Does a nitrogen purge protect a pump outlet less when the exhaust line runs at lower pressure?

QUESTION

My pump handles chlorosilane. Its outlet leads through a straight line, 0.5 m long and 40 mm in inner diameter, to a wet scrubber. Water vapour from the scrubber must stay away from the outlet. While the process gas is off, a flow controller feeds 4 × 10⁻⁵ mol/s of dry nitrogen into the line at the pump outlet, and the nitrogen leaves through the scrubber. The line is at 300 K.

My target is a water mole fraction at the outlet of at most 10⁻⁶ times the one at the scrubber end. The line has been at 100 kPa, and we want to run it at 25 kPa. Diffusion is four times faster there. Do I need four times the nitrogen?

ANSWER

No. At the same molar flow the nitrogen also moves four times faster, and the two changes cancel. The six problems below show this and then work out your line.

Conventions: x runs from the pump outlet (x = 0) to the scrubber end (x = L), and fluxes count as positive toward the scrubber. y is the mole fraction of water, c the total molar concentration, A the cross-section and ṅ the molar flow of nitrogen.

Premises: the state is steady, the gas is ideal, temperature and pressure are uniform along the line, and velocity and composition are uniform over each cross-section. The mean free path is much smaller than the pipe diameter (continuum regime).

PROBLEM 1. No water enters or is consumed at the pump outlet. What is the ratio of the water mole fractions at the two ends?

Solution. Let u be the molar-average speed, which is the total molar flux divided by c. With Fick's law for a binary gas, the molar flux of water is

N = c u y − c D dy/dx.

In the steady state N has the same value at every x. It is zero at x = 0, so it is zero throughout:

dy/dx = (u/D) y.

With constant u and D the solution is y(x) = y(0) exp(ux/D). Setting x = L gives

y(0)/y(L) = exp(−uL/D).

Water still diffuses toward the pump, but the purge carries the same amount back at every point. The protection is set by the exponent Pe = uL/D.

PROBLEM 2. The controller fixes the molar flow ṅ. How does u depend on pressure?

Solution. The net flux of water is zero, so the total molar flux is that of the nitrogen, ṅ/A. Hence u = ṅ/(cA). For an ideal gas c = p/(RT), and therefore

u = ṅRT/(pA).

At fixed ṅ and T, the speed varies as 1/p.

PROBLEM 3. How does D depend on pressure?

Solution. Model the molecules as elastic hard spheres. Let d be the centre-to-centre distance at which water and nitrogen collide, μ = m₁m₂/(m₁ + m₂) their reduced mass, and n = p/(kT) the total number density. The first Chapman–Enskog approximation for a dilute gas in the continuum regime is

D = [3/(8nd²)] √(kT/(2πμ)).

Inserting n gives

D = [3/(8pd²)] kT √(kT/(2πμ)).

At fixed temperature D also varies as 1/p. Your statement about faster diffusion is right, but it covers one half of the exponent.

PROBLEM 4. Combine the results. What is the exponent at fixed molar flow, and which flow gives a wanted ratio r = y(0)/y(L)?

Solution. Write RT = N_A kT in the speed and divide by D:

u/D = [ṅ N_A kT/(pA)] × [8pd²/3] × [1/(kT)] √(2πμ/(kT)).

Both p and the prefactor kT cancel. Multiplying by L gives

Pe = uL/D = [8 N_A d²/3] (ṅL/A) √(2πμ/(kT)).

No pressure is left. At fixed ṅ, T and geometry, the ratio exp(−Pe) is the same at every pressure that satisfies the premises.

Setting exp(−Pe) = r and solving for the flow gives

ṅ = [3/(8 N_A d²)] (A/L) √(kT/(2πμ)) ln(1/r).

This flow does not depend on pressure either.

The word "molar" matters here. If the speed u were held fixed instead, Pe would be proportional to p, because D varies as 1/p. Lowering the pressure would then weaken the protection.

PROBLEM 5. Now let chlorosilane residue at the outlet consume water. How much water can reach it?

Solution. The water flux is no longer zero. Let J = −N be the flux toward the pump. Assume that J and the flux of gases released by the reaction are too small to change the total flow ṅ or the coefficient D. Then c u = ṅ/A as before, and

J = c D dy/dx − c u y

is constant along the line. Its general solution is y = a + b exp(ux/D), with J = −c u a. The end values y(0) and y(L) fix a, which gives

J = (ṅ/A) [y(L) − y(0) exp(Pe)]/[exp(Pe) − 1].

Two consequences follow.

First, consumption means J ≥ 0, so y(0) ≤ y(L) exp(−Pe). The residue cannot raise the outlet mole fraction above the result of Problem 1.

Second, y(0) cannot be negative, so J is largest at y(0) = 0. Whatever the reaction rate, the water intake W = JA obeys

W ≤ ṅ y(L)/[exp(Pe) − 1].

At fixed y(L) this bound is independent of pressure. If the scrubber instead fixes the partial pressure p_w of water at x = L, then y(L) = p_w/p and the bound varies as 1/p.

PROBLEM 6. Apply all this to water vapour diffusing from your scrubber toward the chlorosilane pump outlet, at 100 kPa and at 25 kPa.

Solution. Take an assumed collision distance d = 0.33 nm and molecular masses of 18 amu for water and 28 amu for nitrogen. The numbers below belong to this model line.

At 100 kPa:
  u = 0.794 mm/s
  D = 0.271 cm²/s
  uL/D = 14.62

At 25 kPa:
  u = 3.18 mm/s
  D = 1.09 cm²/s
  uL/D = 14.62

Speed and diffusion coefficient are both four times larger at the lower pressure, and the exponent is unchanged. The ratio of the mole fractions is

y(0)/y(L) = exp(−Pe) = 4.46 × 10⁻⁷

at both pressures, which meets your target of 10⁻⁶. The smallest flow that meets it is 3.78 × 10⁻⁵ mol/s, again at both pressures. Your 4 × 10⁻⁵ mol/s lies above that.

Continuum check: a water molecule among nitrogen molecules has the mean free path λ = 1/[nπd² √(1 + m₁/m₂)], where m₁ is the mass of water and m₂ that of nitrogen. At 25 kPa this is 378 nm, or 9.4 × 10⁻⁶ of the pipe diameter. It is shorter still at 100 kPa.

Here is the case behind your worry. Suppose you kept the speed at its 100 kPa value while lowering the pressure to 25 kPa. The exponent would drop to 3.66 and the ratio would rise to 0.026, which misses the target. But that same speed at a quarter of the pressure means a quarter of the molar flow. Your controller does not make that cut.

The comparison of fixed molar flow with fixed speed is plotted here as the ratio y(0)/y(L) against the line pressure, with the flow held at 4 × 10⁻⁵ mol/s in one case and the speed at 0.794 mm/s in the other, for your line at 300 K. At fixed molar flow the ratio stays level below the target. At fixed speed it climbs as the pressure falls and passes the target already at 94.5 kPa.

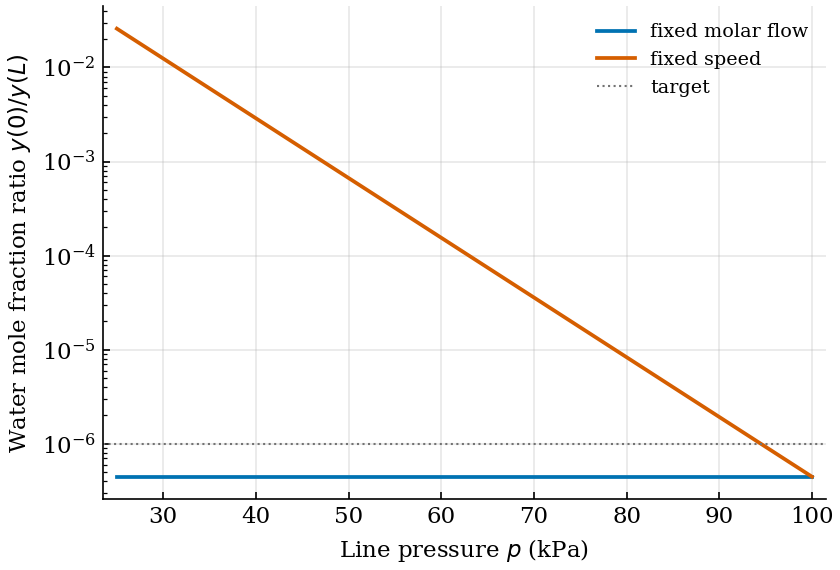

Finally, the absolute amounts. Assume that the scrubber holds the water partial pressure at x = L at 2 kPa in both cases. Without consumption, the partial pressure at the outlet is p_w exp(−Pe) = 8.93 × 10⁻⁴ Pa at either line pressure. The outlet mole fraction is this value divided by p:

  8.93 × 10⁻⁹ at 100 kPa
  3.57 × 10⁻⁸ at 25 kPa

With residue that consumes water, the upper bound on the intake is

  3.57 × 10⁻¹³ mol/s at 100 kPa
  1.43 × 10⁻¹² mol/s at 25 kPa

The larger bound is 3.6 × 10⁻⁸ of the nitrogen flow, which agrees with the assumption in Problem 5 that the water flux is small.

So leave the controller at 4 × 10⁻⁵ mol/s. The ratio between the two ends stays the same. The bound on the water intake grows fourfold because the same water partial pressure is a four times larger mole fraction at the scrubber end, while the purge holds back the same fraction of it as before.